The statement and its premises. A particle of constant mass m moves along x between impenetrable walls at x = ±L/2. Its potential energy inside is Fx, so a uniform force of size F > 0 pushes it toward −x. The level n = 1, 2, 3, … lies at n²π²ħ²/(2mL²) when F = 0, and its shift of second order in F is

Eₙ⁽²⁾ = [mF²L⁴/(24π²n²ħ²)] (1 − 15/(n²π²)).   (1)

As derived below, two field-independent basis functions per level reproduce (1), and one such function does not.

One parameter is left after scaling. Put u = x/L, take W = ħ²/(2mL²) as the unit of energy, and write λ = E/W and f = FL/W = 2mFL³/ħ². With primes for d/du, the Schrödinger equation is

−ψ″ + fuψ = λψ,   ψ(−½) = ψ(½) = 0.   (2)

At f = 0 the level n has λ = k², with k = nπ, and the normalised eigenfunction φ = √2 sin[k(u + ½)]. This function is even in u for odd n and odd in u for even n. Brackets ⟨a|b⟩ denote the integral of the product of two real functions from −½ to ½. Since Wf² = 2mF²L⁴/ħ², statement (1) is equivalent to

λ = k² + cf² + O(f⁴),   c = (1 − 15/k²)/(48k²).   (3)

The index n is left off φ and c when a single level is meant.

Where the odd powers went. The reflection u → −u leaves the walls in place and turns f into −f. The levels are nondegenerate, so each λ is an even function of f. This rests on putting the zero of potential energy at the centre. Putting it at the wall x = −L/2 adds FL/2 to every level and leaves the quadratic term unchanged.

What a weak force means. By Kato's theorem for bounded perturbations, the power series of a nondegenerate level converges if the norm of the perturbation is less than half the distance to the nearest other unperturbed level. The norm of fu is f/2, and the smallest distance in the spectrum is 4π² − π² = 3π². The condition f < 3π² is therefore sufficient for convergence for every n.

The equation for the second basis function. Insert ψ = φ + fχ + f²χ₂ + … in (2) and define D = −d²/du² − k², so that Dφ = 0. The terms of first order give

Dχ = −uφ,   χ(−½) = χ(½) = 0.   (4)

The terms of second order give Dχ₂ + uχ = cφ. The operator D is symmetric on functions that vanish at both walls, so projecting on φ removes χ₂ and leaves

c = ⟨φ|uχ⟩.   (5)

Solving it without a series. Take the two functions

g₁ = uφ,   g₂ = (u² − ¼)φ′.

The first vanishes at the walls because φ does. The derivative φ′ does not vanish there, and the factor u² − ¼ makes g₂ do so. With φ″ = −k²φ and Dφ′ = 0, the product rule gives

Dg₁ = −2φ′,   Dg₂ = −2φ′ + 4k²uφ.

The terms in φ′ cancel in the difference, and (4) is solved by

χ = (g₁ − g₂)/(4k²).   (6)

This χ has the parity opposite to that of φ, so ⟨φ|χ⟩ = 0.

Where the 15 comes from. With t = u + ½ one has φ² = 1 − cos 2kt and φ′² = k²(1 + cos 2kt). Integration by parts, using sin 2k = 0 and cos 2k = 1, gives

⟨g₁|g₁⟩ = ∫u²φ² du = 1/12 − 1/(2k²),
⟨g₁|g₂⟩ = −½ ∫(3u² − ¼)φ² du = 3/(4k²),
⟨g₂|g₂⟩ = k² ∫t²(1 − t)²(1 + cos 2kt) dt = k²/30 − 3/(2k²),

where t runs from 0 to 1. Equation (5) reads c = ⟨g₁|χ⟩, so

c = [1/12 − 1/(2k²) − 3/(4k²)]/(4k²) = (1 − 15/k²)/(48k²).

This proves (3) and hence (1); the 15 is 12 × (1/2 + 3/4). The same three integrals give the squared norm of χ:

N = ⟨χ|χ⟩ = (2k⁴ + 5k² − 210)/(960k⁶).   (7)

The smallest model. Restrict the Hamiltonian of (2) to the orthonormal pair φ and χ/√N, and measure energies from k². Both functions have definite parity, so fu has no diagonal elements. Its off-diagonal element is fc/√N by (5). The operator D has the single nonzero element ⟨χ|Dχ⟩/N, which equals −c/N by (4) and (5). The model is the 2 × 2 matrix

H₁₁ = 0,   H₁₂ = H₂₁ = fc/√N,   H₂₂ = Δ = −c/N.   (8)

Its eigenvalues δ obey Nδ² + cδ − c²f² = 0. The root that vanishes at f = 0 is

δ = 2cf²/[1 + √(1 + 4Nf²)] = cf² − cNf⁴ + O(f⁶).   (9)

The coefficient of f² is c itself, for every n, each level having its own pair of functions. A smaller basis that is independent of f cannot do this: with one such function the energy is an expectation value of the Hamiltonian, which is linear in f.

Why the sign changes after the ground state. In (8) the coupling pushes the two diagonal energies apart, so the level moves away from its partner at Δ. From (3) and (7),

Δ = 20k²(15 − k²)/(2k⁴ + 5k² − 210).

The denominator is a positive multiple of the squared norm N, and π² < 15 < 4π². For n = 1 the partner therefore lies above and the level falls. For every n ≥ 2 the partner lies below and the level rises. Here k² + Δ is the mean zero-field energy of χ, and need not be a level of the box. In the following values 2c is the coefficient of mF²L⁴/ħ² in (1).

n = 1:   2c = −0.00219,   N = 3.70 × 10⁻⁵,   Δ = 29.6
n = 2:   2c = 6.54 × 10⁻⁴,   N = 5.26 × 10⁻⁵,   Δ = −6.23
n = 3:   2c = 3.90 × 10⁻⁴,   N = 2.38 × 10⁻⁵,   Δ = −8.19

How this compares with the sum over states. Let φⱼ be the zero-field eigenfunction of level j. Writing the product of two sines as a difference of cosines gives

uⱼₙ = ⟨φⱼ|uφₙ⟩ = −8nj/[π²(n² − j²)²]

for n + j odd, while parity gives zero for n + j even. Projecting (4) on φⱼ shows that χ has the components uⱼₙ/[π²(n² − j²)]. Equation (5) then becomes the general second-order formula of Rayleigh and Schrödinger,

c = Σⱼ uⱼₙ²/[π²(n² − j²)] = (64n²/π⁶) Σⱼ j²/(n² − j²)⁵,   (10)

summed over j ≥ 1 with n + j odd. The single function χ thus contains all the states that the force couples to φ, each with its first-order amplitude.

Why two box levels are not the same model. For n = 1, keeping the level j = 2 alone in (10) gives −256/(243π⁶), which is 99.87 % of c. All the omitted terms are negative, so no finite set of box eigenfunctions gives the whole coefficient.

For n = 2 the level below contributes +256/(243π⁶) = 0.001096, and the level above contributes −2⁸·3²/(5⁵π⁶) = −7.669 × 10⁻⁴. The upward matrix element is the larger in size, 0.195 against 0.180, but its energy denominator is 5π² against 3π², and the push from below prevails. All higher levels together add −1.7 × 10⁻⁶, which brings the total to c = 3.272 × 10⁻⁴.

The shifts add up to zero. With Σ1/n² = π²/6 and Σ1/n⁴ = π⁴/90, equation (3) gives

Σₙ cₙ = (1/48)(1/6 − 15/90) = 0.

In second order, the fall of the ground level equals the sum of the rises of all the other levels.

The same coefficient from the Airy functions. The substitution z = (fu − λ)/f^(2/3) turns (2) into d²ψ/dz² = zψ, whose solutions are combinations of Ai(z) and Bi(z). The walls u = ∓½ lie at z = −y±, where y± = (λ ± f/2)/f^(2/3). A nonzero combination vanishes at both walls if

Ai(−y₊) Bi(−y₋) − Ai(−y₋) Bi(−y₊) = 0.   (11)

Write Ai(−y) = M sin θ and Bi(−y) = M cos θ, with a modulus M(y) > 0 and a continuous phase θ(y). Condition (11) becomes θ(y₊) − θ(y₋) = nπ. As f → 0 at fixed n, both y₊ and y₋ grow without bound, and the large-argument expansion of the Airy phase applies:

θ(y) = π/4 + (2/3)y^(3/2) − (5/48)y^(−3/2) + O(y^(−9/2)).

The quantisation condition is then

[2/(3f)] [(λ + f/2)^(3/2) − (λ − f/2)^(3/2)] − (5f/48) [(λ + f/2)^(−3/2) − (λ − f/2)^(−3/2)] + O(f⁴) = k.   (12)

The remainder is of fourth order because the next term of θ carries f³, and its difference between the walls supplies another factor f. Expanding the two brackets gives

√λ − f²/(96λ^(3/2)) + 5f²/(32λ^(5/2)) + O(f⁴) = k.

Insert λ = k² + cf², so that √λ = k + cf²/(2k) + O(f⁴). The terms in f² require

c = 1/(48k²) − 5/(16k⁴),

which is (3) again.

Which part is classical. The first term of (12) equals the action integral ∫√(λ − fu) du across the box, for λ > f/2. Setting that integral equal to nπ is the semiclassical rule for two hard walls. It yields 1/(48k²), the positive part of c, and so gives the wrong sign for n = 1. The negative part comes from the term in y^(−3/2) of the phase.

The Hellmann–Feynman theorem turns the shift into a mean position:

⟨u⟩ = dλ/df = 2cf + O(f³).   (13)

A classical particle that reaches both walls has a probability density proportional to its inverse speed, (λ − fu)^(−1/2). To first order the normalised density is 1 + fu/(2λ), whose mean position is f/(24λ). At λ = k² this is the contribution of the positive part of c to (13). The classical particle spends more time on the uphill side, where it is slower. To first order in f, the states with n ≥ 2 are likewise displaced against the force, and the ground state is displaced along it.

A silicon-on-insulator film in numbers. Model a film of thickness L = 5 nm between two oxides as the box. Assume impenetrable oxide barriers, one parabolic conduction band with an assumed mass of 0.9 electron masses along the normal, and an assumed relative permittivity ε(ox) = 4 for the gate oxide. Take the electron to feel the walls and the uniform gate field, with no space charge in the film, no interface charge and no image force. For silicon use the compiled static dielectric constant ε(Si) = 11.7 (Ioffe Institute). The energies that follow belong to this model.

Let the gate produce a field ℰ(ox) = 0.025 V/nm in the oxide, directed along +x. Continuity of the normal electric displacement gives the field in the film,

ℰ(Si) = ε(ox)ℰ(ox)/ε(Si) = 0.00855 V/nm.

An electron of charge −q has the potential energy Fx with F = qℰ(Si). Then FL = 42.7 meV, W = 1.69 meV and f = 25.2, which is below the convergence bound 3π² = 29.6.

Each line below gives the zero-field energy and three values of the shift, measured with the potential energy zero at the mid-plane. The last value comes from a numerical root of (11), with no expansion.

n = 1, at 16.7 meV:   formula (1) −1.183 meV;   model (9) −1.157 meV;   Airy −1.169 meV
n = 2, at 66.8 meV:   formula (1) 0.353 meV;   model (9) 0.342 meV;   Airy 0.339 meV
n = 3, at 150 meV:   formula (1) 0.210 meV;   model (9) 0.207 meV;   Airy 0.210 meV

In second order the spacing of the two lowest levels grows by 1.54 meV, whatever the zero of potential energy. To first order in f, (13) puts the mean position at −0.277 nm for n = 1 and at +0.0826 nm for n = 2.

What the differences between the three values mean. The three share their term in f² and differ from order f⁴ on. For n = 1, equation (9) is the lower eigenvalue of a Rayleigh–Ritz problem, so it bounds the true ground level from above at every f. Here it falls short of the Airy shift in size by 1.0 %. Formula (1) gives no such upper bound: it lies below the Airy value and exceeds that shift in size by 1.3 %. At half the gate field this excess is 0.32 %, smaller by a factor of 3.95. The factor tends to 4 as f → 0, because a remainder of order f⁴ is being compared with a shift of order f².

How far do the three values stay together as the force grows? The plot shows the shifts of the two lowest levels, in units of W, against f: the ground level falls, the level n = 2 rises, and for each the three curves nearly coincide up to the film's f = 25.2. At stronger forces formula (1) increasingly overstates the size of both shifts, while the model (9) stays closer to the Airy roots and, for n = 1, lies above the true level.

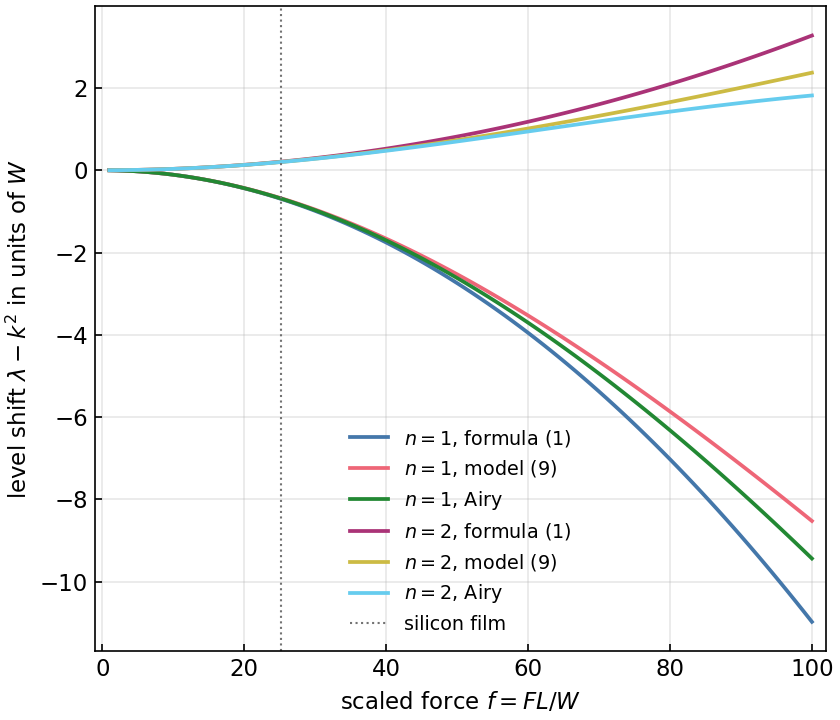

